Dear colleague,

The second-order energy does not change when you rotate the occupied orbitals among themselves and the virtual orbitals among themselves, provided the off-diagonal Fock elements stay in the amplitude equations. I will show this for a general determinant, and then for two hydrogen molecules, where you can follow every term in closed form.

**The general statement**

Take real orthonormal spin orbitals and a determinant $\Phi$, which need not be the Hartree–Fock one. The labels $i,j,k$ are occupied, $a,b,c$ virtual, and $p,q,r,s$ either. With the one-electron Hamiltonian $h$ and $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, the Fock matrix is $f_{pq}=h_{pq}+\sum_k\langle pk\|qk\rangle$. I split the Hamiltonian as

$$H_0=E_\Phi+\sum_{ij}f_{ij}\{i^\dagger j\}+\sum_{ab}f_{ab}\{a^\dagger b\},\qquad V=H-H_0,$$

where $E_\Phi=\langle\Phi|H|\Phi\rangle$ and the braces denote normal order relative to $\Phi$. I assume that every eigenvalue of the virtual block of $f$ lies above every eigenvalue of the occupied block.

The first-order energy vanishes, and $V\Phi$ consists of single excitations with coefficients $f_{ai}$ and double excitations with coefficients $\langle ab\|ij\rangle$. Since $H_0$ conserves the excitation level, the solution of $(H_0-E_\Phi)\Psi_1=-V\Phi$ orthogonal to $\Phi$ has the form

$$\Psi_1=\sum_{ia}t_i^a\,\Phi_i^a+\frac14\sum_{ijab}t_{ij}^{ab}\,\Phi_{ij}^{ab}.$$

Projection on the singles and the doubles gives

$$f_{ai}+\sum_c f_{ac}t_i^c-\sum_k f_{ki}t_k^a=0,\tag{1}$$

$$\langle ab\|ij\rangle+P(ab)\sum_c f_{bc}t_{ij}^{ac}-P(ij)\sum_k f_{kj}t_{ik}^{ab}=0,\tag{2}$$

with $P(ab)X_{ab}=X_{ab}-X_{ba}$. The second-order energy $\langle\Phi|V|\Psi_1\rangle$ is

$$E_2=\sum_{ia}f_{ia}t_i^a+\frac14\sum_{ijab}\langle ij\|ab\rangle\,t_{ij}^{ab}.\tag{3}$$

A rotation within either block leaves $\Phi$ unchanged up to a sign. It also leaves $H_0$ and $V$ the same operators, because each sum in $H_0$ runs over a whole block. The assumed gap makes $\Psi_1$ unique, so $E_2$ is invariant.

**The model**

Rotating both blocks requires at least two occupied and two virtual spatial orbitals. Take two H₂ molecules, $X=A,B$, with different bond lengths and no interaction, so that $H=H_A+H_B$. Each has one basis function per atom, and hence an even orbital $g_X$ and an odd orbital $u_X$. In $\Phi$ both $g$ orbitals are doubly occupied. Inversion symmetry makes the Fock matrix diagonal, with levels $\varepsilon_{gX}$, $\varepsilon_{uX}$ and gaps $\Delta_X=\varepsilon_{uX}-\varepsilon_{gX}$. In the notation $(pq|rs)=\langle pr|qs\rangle$, the nonzero integrals of the type $(ia|jb)$ are $K_X=(g_Xu_X|g_Xu_X)$.

To make $\Phi$ a non-Hartree–Fock reference, I apply a uniform static field along both bonds and keep the zero-field orbitals. Both bond midpoints lie at zero potential. The potential is then odd about each midpoint, so it leaves the diagonal Fock elements alone and adds an element $\lambda_X$ between $g_X$ and $u_X$.

Now replace the occupied orbitals by

$$g_A\cos\theta+g_B\sin\theta,\qquad -g_A\sin\theta+g_B\cos\theta,$$

and the virtual orbitals by the same combinations of $u_A,u_B$ with an angle $\varphi$. In the new basis $g_A$ and $g_B$ are the column vectors $o_A=(\cos\theta,-\sin\theta)^T$ and $o_B=(\sin\theta,\cos\theta)^T$. The vectors $p_A,p_B$ of $u_A,u_B$ have $\varphi$ in place of $\theta$. The Fock blocks become

$$f^{\rm o}=\sum_X\varepsilon_{gX}\,o_Xo_X^T,\qquad f^{\rm v}=\sum_X\varepsilon_{uX}\,p_Xp_X^T,$$

with off-diagonal elements

$$f^{\rm o}_{12}=(\varepsilon_{gB}-\varepsilon_{gA})\sin\theta\cos\theta,\qquad f^{\rm v}_{12}=(\varepsilon_{uB}-\varepsilon_{uA})\sin\varphi\cos\varphi.$$

**The solution at any angle**

From here on the labels are spatial, and a pair $(ia)$ is one index with four values. The vectors $v_X=o_X\otimes p_X$ are orthonormal. The vector $w_{ia}=f_{ia}$ and the matrix $G_{ia,jb}=(ia|jb)$ are

$$w=\sum_X\lambda_Xv_X,\qquad G=\sum_XK_X\,v_Xv_X^T.$$

This $G$ is symmetric under exchange of $a$ and $b$, so the same-spin integrals $(ia|jb)-(ib|ja)$ vanish, and the same-spin doubles vanish with them. Let $t$ hold the singles of either spin, and let $T_{ia,jb}$ be the double with $i,a$ spin up and $j,b$ spin down. With $M=1\otimes f^{\rm v}-f^{\rm o}\otimes1$, equations (1) to (3) become

$$w+Mt=0,\qquad G+MT+TM=0,\qquad E_2=2w^Tt+\operatorname{tr}(GT).\tag{4}$$

The factor 2 counts the spins of the singles. The four opposite-spin arrangements of the doubles cancel the factor $1/4$.

Because $Mv_X=\Delta_Xv_X$, you can check by substitution that

$$t=-\sum_X\frac{\lambda_X}{\Delta_X}\,v_X,\qquad T=-\sum_X\frac{K_X}{2\Delta_X}\,v_Xv_X^T.$$

The amplitudes depend on both angles through $v_X$. In the energy the angles drop out by orthonormality:

$$E_2=E_A+E_B,\qquad E_X=-\frac{C_X}{\Delta_X},\qquad C_X=2\lambda_X^2+\frac12K_X^2.\tag{5}$$

Each $E_X$ is the second-order energy of one molecule by itself. Its singlet single excitation lies at $\Delta_X$ and couples to the reference by $\sqrt2\,\lambda_X$, while its double excitation lies at $2\Delta_X$ and couples by $K_X$. Equation (5) is thus the general invariance made explicit, and it is additive over the molecules. At zero field the singles disappear and it reduces to the Møller–Plesset energy $-\sum_XK_X^2/(2\Delta_X)$.

**The same result from insertions**

Write $M=D+N$, where $D$ is the diagonal part, with entries $d_\mu=f_{aa}-f_{ii}$ for $\mu=(ia)$. The remainder is

$$N=f^{\rm v}_{12}\,(1\otimes\sigma_x)-f^{\rm o}_{12}\,(\sigma_x\otimes1),$$

in terms of the Pauli matrix $\sigma_x$. Expand (4) in powers of $N$:

$$t^{(0)}=-D^{-1}w,\qquad t^{(n+1)}=-D^{-1}Nt^{(n)},$$

$$T^{(0)}_{\mu\nu}=-\frac{G_{\mu\nu}}{d_\mu+d_\nu},\qquad T^{(n+1)}_{\mu\nu}=-\frac{(NT^{(n)}+T^{(n)}N)_{\mu\nu}}{d_\mu+d_\nu}.$$

The energy $e_n=2w^Tt^{(n)}+\operatorname{tr}(GT^{(n)})$ contains $n$ insertions of an off-diagonal $f_{ij}$ or $f_{ab}$. The first term, $e_0$, is what you get by putting the diagonal Fock elements into the canonical formula as though they were orbital energies.

In this model the series converges at every angle. The eigenvalues of $M$ are the differences between a virtual and an occupied level, so $D+N$ is positive definite by the gap premise. The orthogonal matrix $Z=\sigma_z\otimes\sigma_z$ gives $ZMZ=D-N$, which is therefore positive definite too. Hence $|y^TNy|<y^TDy$ for any nonzero $y$, and the eigenvalues of $D^{-1}N$ lie strictly between $-1$ and $1$. For the doubles, repeat the argument with $M\otimes1+1\otimes M$ and $Z\otimes Z$.

At $\theta=\varphi=\pi/4$ you can sum the series by hand. All four $d_\mu$ equal the mean gap $\bar\Delta=(\Delta_A+\Delta_B)/2$, so $Nv_X=(\Delta_X-\bar\Delta)v_X$. With $x=(\Delta_A-\Delta_B)/(\Delta_A+\Delta_B)$, each insertion multiplies the amplitudes of $A$ by $-x$ and those of $B$ by $x$:

$$e_n=-\frac{C_A(-x)^n+C_Bx^n}{\bar\Delta},\qquad \sum_{n=0}^\infty e_n=-\frac{C_A}{\bar\Delta(1+x)}-\frac{C_B}{\bar\Delta(1-x)}.$$

Since $\bar\Delta(1+x)=\Delta_A$ and $\bar\Delta(1-x)=\Delta_B$, the sum is (5). The diagonal formula gives both molecules the mean gap, and the insertions restore to each its own. Omitting them leaves the error

$$e_0-E_2=x\,(E_A-E_B).\tag{6}$$

**Numbers**

I take the following assumed parameters, so the results belong to the model. All energies are in hartree.

| Molecule | $\varepsilon_g$ | $\varepsilon_u$ | $K$ | $\lambda$ |
|---|---|---|---|---|
| $A$ | −0.6 | 0.7 | 0.18 | 0.03 |
| $B$ | −0.4 | 0.2 | 0.22 | 0.05 |

They give $E_A$ = -0.013846 and $E_B$ = -0.048667, hence $E_2$ = -0.062513. The singles contribute -0.009718 and the doubles -0.052795.

The next table takes $\varphi=\theta$ and lists the partial sums $S_m=e_0+\dots+e_m$. Its last column comes from solving the four singles and sixteen doubles equations in (4) by matrix inversion, without using (5).

| $\tan\theta$ | $S_0$ | $S_2$ | $S_4$ | Direct solution |
|---|---|---|---|---|
| $5/12$ | -0.054448 | -0.061940 | -0.062471 | -0.062513 |
| $3/4$ | -0.050262 | -0.060965 | -0.062317 | -0.062513 |
| $1$ | -0.049684 | -0.060772 | -0.062276 | -0.062513 |

The truncated sums depend on the angle, while the direct solution reproduces (5) in each row. In the last row $x$ = 0.368, and the error (6) is 0.012829 hartree, a fraction 0.21 of $|E_2|$. If you subtracted the energies of the separate molecules from this diagonal result, you would find a repulsion of that size between molecules that do not interact.

How far does the diagonal formula stray as you turn the orbitals? The figure follows $S_0$ from $\theta=\varphi=0$ to $\pi/2$ with the parameters above: it meets the constant $E_2$ at both ends, where the orbitals are canonical, and lies 0.012829 hartree above it at $\pi/4$. The points are $S_2$ and $S_4$ at the three tabulated angles, and they show the insertions closing this difference.

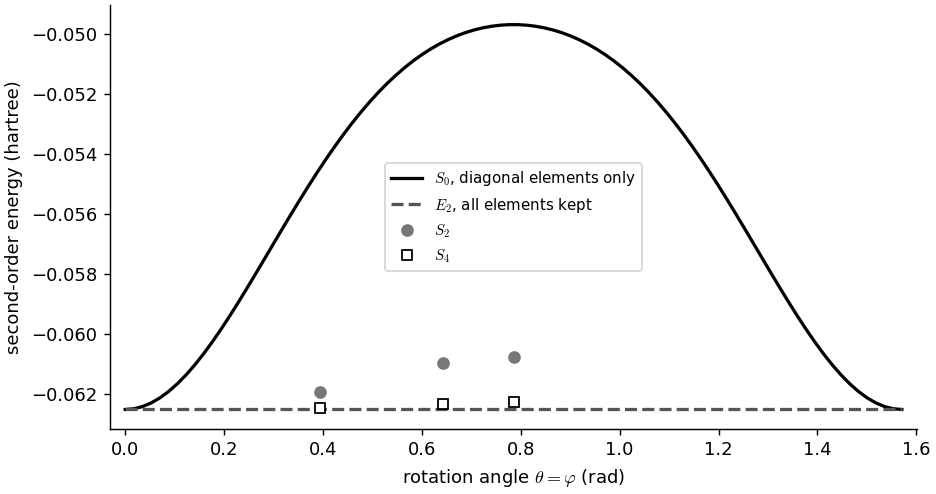

For two molecules with the same levels, $f^{\rm o}$ and $f^{\rm v}$ are multiples of the unit matrix, $N$ vanishes at every angle, and $e_0$ already equals $E_2$. To test whether a calculation keeps the off-diagonal terms of (1) and (2), you should therefore give the two molecules different levels.